SOLUTION KEY: Shift of a surface bottleneck by tightening modes
Model of SiH4 dissociating on Si(100) at 1000 K

Premises and conventions

The coordinate s runs from reactant to product, with s = 0 at the saddle point. Along it V(s) = E − K s²/2, with K > 0 in energy per length². Motion along s is classical, its mass is constant, and its kinetic energy separates from that of the transverse modes. There are n harmonic transverse modes with angular frequencies ωᵢ(s) = ωᵢ(0) exp(bs). Tightening means b > 0. All other modes are independent of s. The Boltzmann constant is k. Dividing surfaces are the planes s = constant, and the variational rate is the smallest rate found among them.

(a) Derive the bottleneck and the rate factor.

Transition state theory gives for each plane

r(s) = (kT/h) [Q(s)/Q_R] exp(−V(s)/kT),

where Q(s) is the partition function on the plane and Q_R that of the reactant. A classical mode contributes kT/(ħωᵢ), so Q(s) = Q(0) exp(−nbs). Hence

ln[r(s)/r(0)] = K s²/(2kT) − nbs.

The derivative K s/(kT) − nb vanishes at

s* = nbkT/K.

The second derivative K/(kT) is positive, so this is the minimum of the rate. Insertion gives

κ = r(s*)/r(0) = exp[−½n²b²kT/K].

The bottleneck moves to the side where the modes are tighter. For loosening modes, b < 0, it moves to s < 0, while κ depends on b² and falls below 1 all the same.

(b) Reduce the result by dimensional analysis.

The quantities b, K and kT contain two dimensions, energy and length, and form one independent dimensionless group, b√(kT/K). The number n is a second pure number. The derivation shows that the two enter as a product:

λ = nb√(kT/K), s* = λ√(kT/K), κ = exp(−λ²/2).

The barrier height E and the frequencies ωᵢ(0) cancel from the ratio κ. If the modes have different exponents bᵢ, the sum Σbᵢ replaces nb.

(c) Give the small and large regimes of each parameter.

Small λ: expansion of the exponential gives

κ = 1 − λ²/2 + λ⁴/8 − …

This is the regime of small T, small b, small n or large K, the other parameters being fixed. The leading loss of rate is proportional to T, b², n² and 1/K.

Large λ: ln κ = −λ²/2 holds without further terms while the barrier is a parabola. This is the regime of large T, b or n, or of small K. To include a departure from the parabola, let V gain a cubic term C s³/6. The free energy relative to the saddle is then

ΔG(s) = −K s²/2 + nbkT s + C s³/6.

At a stationary point a small added term changes the extremal value, to first order, by its own value there. With C s*³/6 added to ΔG,

ln κ = −(λ²/2) [1 + (C s*/K)/3 + …].

For C > 0 the stationary condition C s²/2 − K s + nbkT = 0 has two distinct real roots only if 2CnbkT < K². The local maximum near the saddle therefore disappears at

T_C = K²/(2nbCk).

(d) Locate the crossover between weak and strong reduction.

Define it by κ = 1/e, that is λ² = 2. With the other parameters fixed, it lies at

T× = 2(K/k)/(n²b²)
b× = √[2(K/kT)]/n
n× = √[2(K/kT)]/b
K× = n²b²kT/2.

(e) Find the effect on the apparent activation energy.

With the definition E_a = kT² d ln r/dT, the factor κ adds

ΔE_a = −½n²b²(kT)²/K.

The free-energy maximum is raised by exactly this magnitude, ΔG(s*) = +½n²b²(kT)²/K for C = 0. The signs differ because ΔG(s*) grows as T².

(f) Quantise the transverse modes and find the low-temperature regime.

Take C = 0 and equal frequencies ω₀ at the saddle, and let u = ħω₀/(kT). Each mode now has the free energy kT ln[2 sinh(u exp(bs)/2)]. The bottleneck is the local maximum of ΔG that joins s = 0 as b → 0, and κ compares it with the saddle plane with the same quantised modes.

Small u, any fixed b: ln[2 sinh(u/2)] = ln u + u²/24 + …. The added term, evaluated at s* and reduced by its value at the saddle, gives

ln κ = −λ²/2 − (nu²/24) [exp(2bs*) − 1] + …

Small b, any fixed u: the slope of one mode's free energy at s = 0 is bε, with ε = (ħω₀/2) coth(u/2). The maximum of −K s²/2 + nbεs is ½n²b²ε²/K, so to order b²

ln κ = −n²b²ε²/(2KkT).

Its two limits are

u → 0: ln κ = −[½n²b²kT/K] (1 + u²/6 + …)
u → ∞: ln κ = −[n²b²(ħω₀)²/(8KkT)] (1 + 4 exp(−u) + …).

The leading forms are equal at kT = ħω₀/2. On cooling, the reduction first weakens in proportion to T and then strengthens as 1/T. To find the turning point, put x = u/2. Then ε²/(kT) = (ħω₀/2) x coth²x, whose derivative vanishes when sinh 2x = 4x, or

sinh u = 2u.

Since (sinh u)/u increases for u > 0, there is one positive root, u = 2.177. The reduction is weakest at kT = ħω₀/2.177.

(g) Evaluate the model.

Two tightening bends give n = 2. The assumed parameters are K = 2 eV/Å², b = 2 Å⁻¹, C = 1 eV/Å³ for the cubic test, and ħω₀ = 40 meV for the quantum test. The results belong to this model.

Classical modes, parabolic barrier:
kT = 86.2 meV
λ = 0.830
s* = 0.172 Å
κ = 0.708
Loss of rate = 29.2 %
ΔG(s*) = 29.7 meV
ΔE_a = −29.7 meV

Crossovers, each with the other parameters held fixed:
T× = 2900 K
b× = 3.41 Å⁻¹
n× = 3.41
K× = 0.689 eV/Å²

The setting lies on the weak side of the crossover, since λ² < 2.

Cubic term: the bracket in (c) is 1.029 to first order in C, which gives κ = 0.701. The local maximum disappears at T_C = 5800 K, above T×.

Quantised bends, parabolic barrier: u = 0.464. The small-u formula gives κ = 0.6959. Numerical solution of the full stationary condition gives s = 0.179 Å and κ = 0.6957. Quantisation thus moves the bottleneck further from the saddle and lowers κ. In the small-b law the reduction is weakest at 213 K.

Classical bends give a κ that rises steadily on cooling, whereas quantised bends give one that passes through a maximum and then falls. Both are plotted against T for the parabolic barrier, together with the small-b law, with n = 2, K = 2 eV/Å², b = 2 Å⁻¹ and ħω₀ = 40 meV held fixed. The small-b law reproduces the turnover and lies slightly above the full quantised solution.

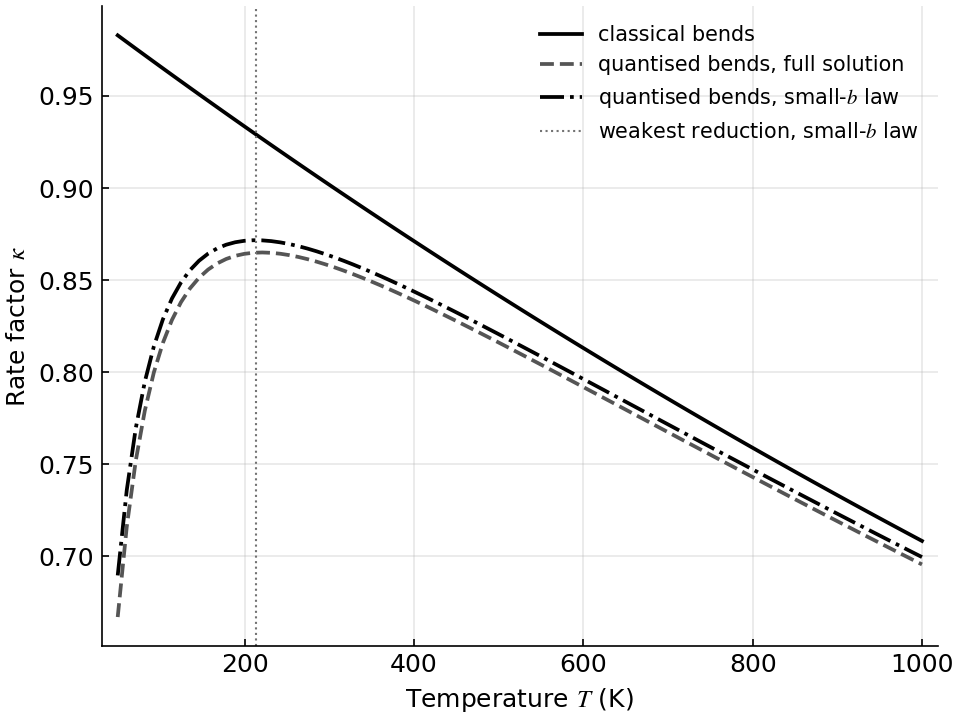

Final answer: s* = nbkT/K and κ = exp[−½n²b²kT/K]. For the classical parabolic model at 1000 K, the bottleneck lies 0.172 Å beyond the saddle and the rate is 0.708 times the saddle-point value.